Dear colleague,

Once the product has been identified separately as Cu$_3$Sn alone, thickness readings on a few Cu/Sn/Cu coupons give the copper that a tin layer needs in order to turn wholly into this compound. I shall derive the condition, infer its parameters from a set of readings, and carry the errors of those readings through to a plating thickness.

\section*{The balance of atoms}

Let a low-melting layer B of thickness $h_B$ lie between two layers of A whose thicknesses add up to $h_A$. I assume that the layers are flat and free of pores, that their area stays fixed, and that no material is squeezed out or lost. The sole product is the stoichiometric compound A$_x$B$_y$, and the elements do not dissolve in the remaining solids. All thicknesses are read at one temperature, at which every layer is solid. The molar volumes at that temperature are $V_A$ and $V_B$ per mole of atoms, and $V_C$ per mole of formula units of the compound.

Per unit area the stack holds $h_A/V_A$ moles of A and $h_B/V_B$ moles of B. Forming $\xi$ moles of compound per unit area takes $x\xi$ moles of A and $y\xi$ moles of B, so B is used up at $\xi=h_B/(yV_B)$. The thickness $c=xV_A\xi$ of A consumed and the thickness $w=V_C\xi$ of compound are then
\begin{equation}\label{model}
c=r\,h_B,\qquad w=g\,h_B,\qquad r=\frac{xV_A}{yV_B},\qquad g=\frac{V_C}{yV_B}.
\end{equation}
The remainder $h_A-c$ cannot be negative. Full conversion therefore requires
\begin{equation}\label{cond}
\frac{h_A}{h_B}\ge r=\frac{xV_A}{yV_B}.
\end{equation}
At equality both elements run out together; above it some A is left. This is a condition on the supply of atoms and does not fix the time the reaction takes. For Cu$_3$Sn, $x=3$ and $y=1$, so $r=3V_{\mathrm{Cu}}/V_{\mathrm{Sn}}$.

The reacting layers, of thickness $h_B+c$, are replaced by a layer of thickness $w$. They shrink by the fraction
\begin{equation}\label{shrink}
s=1-\frac{w}{h_B+c}=1-\frac{g}{1+r}.
\end{equation}
Multiplying all three molar volumes by a common factor leaves $r$ and $g$ unchanged. Thicknesses thus determine ratios of the volumes, and I take $r$ and $g$ as the unknowns.

\section*{The readings and the fit}

The following readings are made up for this exercise, so the values inferred from them describe these model coupons. For each of $n=5$ coupons we have the tin thickness $t_i$ and the total copper thickness $b_i$ before bonding. After an anneal that leaves no tin, we have the total copper thickness $a_i$ and the compound thickness $w_i$. All entries are in $\mu$m.

\begin{center}
\begin{tabular}{ccccc}
\hline
$i$ & Sn, $t_i$ & Cu before, $b_i$ & Cu after, $a_i$ & Cu$_3$Sn, $w_i$\\
\hline
1 & 2.04 & 20.03 & 17.33 & 4.22\\
2 & 3.95 & 19.94 & 14.80 & 8.58\\
3 & 6.03 & 20.06 & 12.10 & 12.84\\
4 & 8.06 & 19.98 & 9.57 & 17.03\\
5 & 9.96 & 20.02 & 6.86 & 21.38\\
\hline
\end{tabular}
\end{center}

Each entry is taken to have an independent Gaussian error of zero mean and standard deviation $\sigma=0.05\,\mu$m, rounding included. Copper remains on every coupon and the tin is gone, so Eq.~(\ref{model}) applies with $h_B=t_i$ and $c_i=b_i-a_i$.

Minimising $\sum_i(c_i-rt_i)^2$ and $\sum_i(w_i-gt_i)^2$ gives the estimates
\begin{equation}\label{fit}
\hat r=\frac{1}{S}\sum_i t_ic_i,\qquad \hat g=\frac{1}{S}\sum_i t_iw_i,\qquad S=\sum_i t_i^2 .
\end{equation}
The table yields $S=220.29\,\mu\mathrm{m}^2$, $\sum_i t_ic_i=288.79\,\mu\mathrm{m}^2$ and $\sum_i t_iw_i=470.13\,\mu\mathrm{m}^2$. Hence $\hat r=1.311$ and $\hat g=2.134$.

\section*{How random errors carry through}

Write $\delta$ for the error of a quantity. The true thicknesses obey Eq.~(\ref{model}), so the combinations $u_i=c_i-rt_i$ and $v_i=w_i-gt_i$ of the readings consist of errors alone:
\begin{equation}\label{uv}
u_i=\delta b_i-\delta a_i-r\,\delta t_i,\qquad v_i=\delta w_i-g\,\delta t_i .
\end{equation}
Their variances are $(2+r^2)\sigma^2$ and $(1+g^2)\sigma^2$. These are the same for every coupon, which is why I gave the coupons equal weights. The shared tin reading produces a covariance $rg\sigma^2$ between $u_i$ and $v_i$. Subtracting the true parameters from Eq.~(\ref{fit}) gives
\begin{equation}\label{lin}
\delta r=\frac{1}{S}\sum_i t_iu_i,\qquad \delta g=\frac{1}{S}\sum_i t_iv_i .
\end{equation}
I work to first order in the errors, so the weights $t_i/S$ count as fixed. Since different coupons are independent,
\begin{equation}\label{var}
\sigma_r^2=\frac{(2+r^2)\sigma^2}{S},\qquad \sigma_g^2=\frac{(1+g^2)\sigma^2}{S},\qquad \mathrm{cov}(\hat r,\hat g)=\frac{rg\,\sigma^2}{S}.
\end{equation}
Inserting the estimates, and quoting one standard deviation, we find
\begin{equation}\label{result}
r=1.3109\pm0.0065,\qquad g=2.1341\pm0.0079,
\end{equation}
with a correlation coefficient of 0.62. The coupons thus call for $h_{\mathrm{Cu}}/h_{\mathrm{Sn}}$ of at least about 1.3. The elemental volumes stand in the ratio $V_{\mathrm{Cu}}/V_{\mathrm{Sn}}=r/3=0.4370\pm0.0022$.

For the shrinkage put $q=g/(1+r)$. Differentiating Eq.~(\ref{shrink}) gives $\delta s=-(\delta g-q\,\delta r)/(1+r)$. Because $g-qr=q$, the contribution of each coupon contains
\begin{equation}
v_i-qu_i=\delta w_i-q\,(\delta b_i-\delta a_i+\delta t_i),
\end{equation}
whose variance is $(1+3q^2)\sigma^2$. Therefore
\begin{equation}\label{vars}
\sigma_s^2=\frac{(1+3q^2)\,\sigma^2}{(1+r)^2S},
\end{equation}
and $s=(7.65\pm0.27)\,\%$. Treating $\hat r$ and $\hat g$ as independent would give the larger uncertainty of 0.43 percentage points. An error in a tin reading moves both estimates in the same direction, and part of it cancels in $s$.

The residuals test the model. By Eq.~(\ref{lin}), $c_i-\hat r t_i=u_i-t_i\sum_j t_ju_j/S$, which is the projection of the vector $(u_i)$ perpendicular to $(t_i)$. One of its $n$ independent components is removed, so to first order
\begin{equation}
\chi_c^2=\frac{\sum_i(c_i-\hat r t_i)^2}{(2+r^2)\sigma^2},\qquad
\chi_w^2=\frac{\sum_i(w_i-\hat g t_i)^2}{(1+g^2)\sigma^2}
\end{equation}
each follow a chi-square law with $n-1=4$ degrees of freedom, of mean 4 and standard deviation $\sqrt8$. The table gives $\chi_c^2=4.3$ and $\chi_w^2=6.2$. Both lie within one standard deviation of the mean.

The readings of consumed copper $c_i$ and of compound $w_i$, plotted against the tin thickness, follow the fitted lines through the origin, with slopes $\hat r=1.311$ and $\hat g=2.134$. The top line, $(1+\hat r)h_B$, is the combined thickness of the tin and copper that react. The compound line lies below it by the same fraction at every tin thickness, the shrinkage $s=7.65\,\%$.

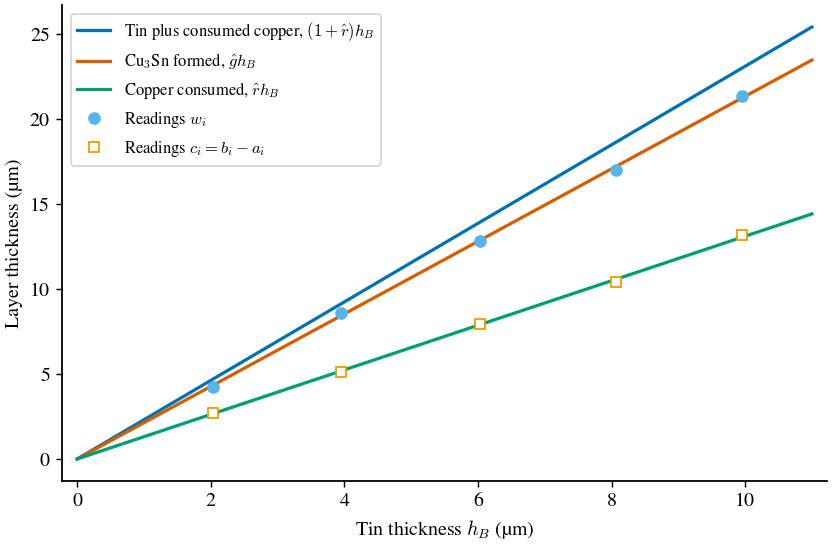

\section*{Two systematic errors}

A scale error common to all readings cancels in Eq.~(\ref{fit}). Suppose instead that the readings after bonding are too large by a factor $1+\epsilon$ relative to those before. Then the estimates shift by
\begin{equation}\label{scale}
\Delta r=-\frac{\epsilon}{S}\sum_i t_ia_i,\qquad \Delta g=\epsilon\,\hat g .
\end{equation}
An assumed mismatch of $\epsilon=1\,\%$ gives $\Delta r=-0.014$, more than twice $\sigma_r$ in magnitude. The shift grows with the leftover copper $a_i$, so you can reduce it by choosing coupons with less excess copper.

Suppose next that in every coupon a fraction $f$ of the tin atoms ends in a compound of composition Cu$_6$Sn$_5$, which is mistaken for Cu$_3$Sn. Each tin atom then binds on average $3(1-f)+6f/5$ copper atoms, and the fit returns
\begin{equation}\label{mixed}
r_{\mathrm{app}}=r\left(1-\frac{3f}{5}\right).
\end{equation}
This underestimates the copper needed for Cu$_3$Sn. The consumed copper is still proportional to $t_i$, so its residuals cannot reveal the fault. A fraction $f=5\sigma_r/(3r)=0.83\,\%$ already shifts the result by $\sigma_r$, and the phase must therefore be identified separately. At $f=1$ the threshold is $2r/5$, which is Eq.~(\ref{cond}) for $x=6$, $y=5$: the required ratio belongs to the compound chosen.

\section*{The copper to plate}

Take $\epsilon=f=0$ and a new stack with a nominal tin thickness $h_B=6\,\mu$m. I assume independent Gaussian plating errors, with standard deviations $\sigma_B=0.2\,\mu$m for the tin and $\sigma_A=0.2\,\mu$m for the total copper. The copper margin $m=h_A-rh_B$ has, to first order, the variance
\begin{equation}
\sigma_m^2=\sigma_A^2+r^2\sigma_B^2+h_B^2\sigma_r^2 .
\end{equation}
This gives $\sigma_m=0.33\,\mu$m, with the fitted $r$ contributing 1.4\,\% of the variance. Demanding a mean margin of three standard deviations leads to
\begin{equation}\label{design}
h_A\ge \hat r\,h_B+3\sigma_m=8.86\,\mu\mathrm{m},
\end{equation}
against $7.87\,\mu$m from Eq.~(\ref{cond}) with no margin. If the two sides supply copper equally, plate at least $4.43\,\mu$m on each. At the nominal tin thickness, the fully converted model joint contains $\hat g h_B=12.8\,\mu$m of Cu$_3$Sn, and the stack ends up thinner by $(1+\hat r-\hat g)h_B=1.06\,\mu$m.

With best regards